Mean force on an electron in a nonuniform microwave field, with collisions

PROBLEM

A diamond-deposition reactor runs at 915 MHz in hydrogen at 5 kPa. In one region of the plasma, model the electric field as

E(x,t) = E₀(x) cos ωt, with E₀(x) = Eₐ exp(−x/L).

The field points along x and varies in space with x alone. Its curl is therefore zero, and the model contains no magnetic field. There is no steady electric field either.

Data
• gas temperature Tg = 2500 K, uniform
• field amplitude at x = 0: Eₐ = 3000 V/m
• decay length L = 20 mm
• momentum-transfer rate coefficient of the gas, an assumed constant: k = 10⁻¹³ m³/s
• electron charge −e, with e = 1.602 × 10⁻¹⁹ C
• electron mass m = 9.109 × 10⁻³¹ kg
• Boltzmann constant kB = 1.381 × 10⁻²³ J/K

Collisions act on the electron as a linear drag −mνv, where ν = k n and n is the density of the neutral gas, taken as ideal.

Find
(a) the angular frequency ω and the collision rate ν;
(b) the mean force on an electron at x = 0, with its direction;
(c) the factor by which collisions reduce this force, and the steady drift velocity it produces;
(d) the pressure at which collisions would halve the force, with Eₐ, L, Tg and k unchanged.

SOLUTION

Step 1. Compare the two rates.

ω = 2πf = 5.75 × 10⁹ s⁻¹

n = p/(kB Tg) = 1.45 × 10²³ m⁻³

ν = k n = (10⁻¹³ m³/s)(1.45 × 10²³ m⁻³) = 1.45 × 10¹⁰ s⁻¹

So ν exceeds ω, and the drag has to stay in the equation of motion.

Pause and predict: the field averages to zero at every fixed point. How can it leave a mean force on an electron?

Step 2. Separate the slow and fast motion.

The electron does not stay at a fixed point. Write x = X + ξ, where X is the slowly changing mean position and ξ is the oscillation, with zero mean over a period. The equation of motion is

m x″ + mν x′ = −e E₀(x) cos ωt.

For an oscillation much smaller than L, expand the amplitude about X:

E₀(X + ξ) ≈ E₀(X) + ξ E₀′(X).

Now average over one period with X held fixed. The term in E₀(X) vanishes, and what remains is

m X″ + mν X′ = F, with F = −e E₀′(X) ⟨ξ cos ωt⟩.

The mean force comes from the correlation between where the electron is and what the field is doing at that moment. We keep F to second order in the field amplitude. The mean velocity is taken to arise from F alone, so it is itself of second order, and the motion of X during a period does not change F at this order.

Step 3. Find the oscillation.

To first order in the field,

m ξ″ + mν ξ′ = −e E₀(X) cos ωt.

Pause and predict: without drag, is ξ in phase with E or opposite to it?

Without drag, ξ″ = −ω²ξ, so ξ = eE₀ cos ωt/(mω²). The displacement is in phase with E. With drag, try a sum of cos ωt and sin ωt. Matching the coefficients gives

ξ = eE₀ (ω cos ωt − ν sin ωt) / [mω(ω² + ν²)].

The same motion can be written ξ = a cos(ωt + δ), with

a = eE₀ / [mω √(ω² + ν²)] and tan δ = ν/ω.

At x = 0 the numbers are a = 5.89 µm and δ = 68.4°. The ratio a/L = 2.94 × 10⁻⁴ is below one thousandth, as the expansion in Step 2 requires.

Step 4. Take the average.

Pause and predict: which part of ξ survives in ⟨ξ cos ωt⟩?

Over a period ⟨cos² ωt⟩ = 1/2 and ⟨sin ωt cos ωt⟩ = 0. The part in phase with the field survives:

⟨ξ cos ωt⟩ = eE₀ / [2m(ω² + ν²)].

Insert this in F and use E₀E₀′ = ½ d(E₀²)/dx:

F = −[e² / (4m(ω² + ν²))] d(E₀²)/dx.

This is the ponderomotive force with constant linear drag. The bracket is positive for every ν, so the force points towards weaker field even when ν exceeds ω.

Step 5. Put in the profile.

Pause and predict: the field decays towards positive x. What is the sign of F?

For the exponential profile, d(E₀²)/dx = −2E₀²/L. At x = 0 this gives

F = e²Eₐ² / [2mL(ω² + ν²)].

The pieces, with units, are

eEₐ = 4.81 × 10⁻¹⁶ N

ω² + ν² = 2.43 × 10²⁰ s⁻²

2mL(ω² + ν²) = 8.85 × 10⁻¹² kg·m/s² = 8.85 × 10⁻¹² N

F = (4.81 × 10⁻¹⁶ N)² / (8.85 × 10⁻¹² N) = 2.61 × 10⁻²⁰ N

The force points along +x, towards weaker field. A steady electric field of F/e = 0.163 V/m along −x would exert the same force on the electron.

Check the expansion: average the unexpanded force −eEₐ exp(−ξ/L) cos ωt numerically over a period, with ξ(t) from Step 3. The result is 2.61 × 10⁻²⁰ N, in agreement with F.

Step 6. See what collisions did.

Pause and predict: drag shortens the oscillation by the factor ω/√(ω² + ν²). Does the force fall by this factor or by its square?

By its square. The phase shift brings in a second factor, cos δ = ω/√(ω² + ν²), because the in-phase part of ξ alone contributes. Hence

F/F(ν = 0) = ω²/(ω² + ν²) = 0.136.

With the same field and no collisions, the force would be 1.92 × 10⁻¹⁹ N. Collisions divide it by 7.35.

For the drift, return to m X″ + mν X′ = F. After the starting transient has decayed as exp(−νt), the velocity u = X′ changes because the electron moves to places with a different F. That gives X″ = u du/dX, which is of fourth order in the field amplitude and drops out here. Drag then balances the mean force:

u = F/(mν) = (2.61 × 10⁻²⁰ N) / [(9.109 × 10⁻³¹ kg)(1.45 × 10¹⁰ s⁻¹)] = 1.98 m/s along +x.

Step 7. Find the pressure for half the force.

Pause and predict: what must ν equal?

Setting ω²/(ω² + ν²) = 1/2 gives ν = ω. Since ν = kp/(kB Tg),

p½ = ω kB Tg/k = (5.75 × 10⁹ s⁻¹)(1.381 × 10⁻²³ J/K)(2500 K) / (10⁻¹³ m³/s) = 1980 Pa = 1.98 kPa.

The unit check is (J/s)/(m³/s) = J/m³ = Pa. The reactor pressure lies above p½, which agrees with ν > ω in Step 1.

Pressure is varied along the horizontal axis, with f = 915 MHz, Tg = 2500 K and k = 10⁻¹³ m³/s held fixed, and the curves show the oscillation amplitude and the mean force, each divided by its value in the same field without collisions. The force, which follows the square of the amplitude ratio, falls faster and reaches one half at p½, where the amplitude ratio is still 0.707. At the reactor pressure the amplitude ratio is 0.369 and the force ratio only 0.136.

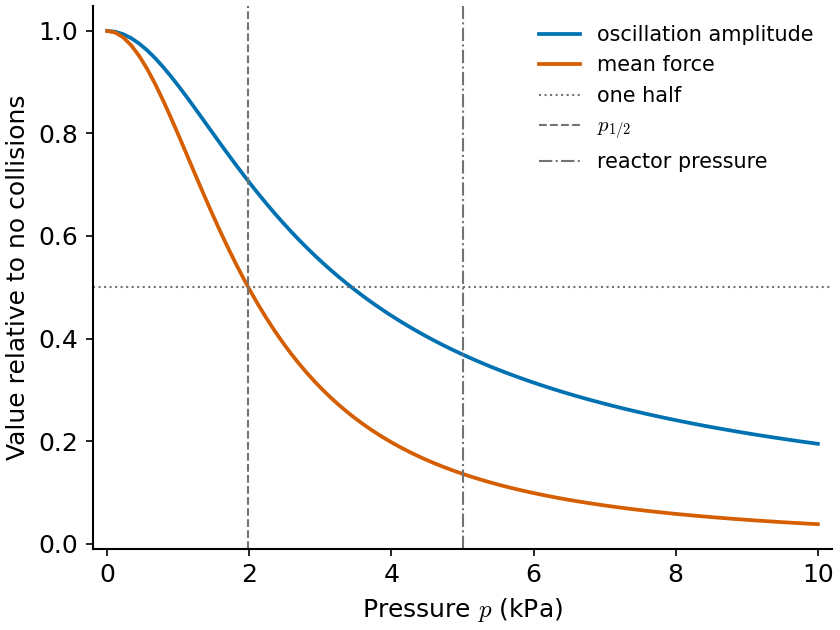

ANSWERS

(a) ω = 5.75 × 10⁹ s⁻¹ and ν = 1.45 × 10¹⁰ s⁻¹.
(b) F = 2.61 × 10⁻²⁰ N along +x, towards weaker field.
(c) Collisions multiply the force by 0.136; the drift velocity is 1.98 m/s along +x.
(d) p½ = 1.98 kPa.

The values that contain ν or k belong to the model with the assumed rate coefficient.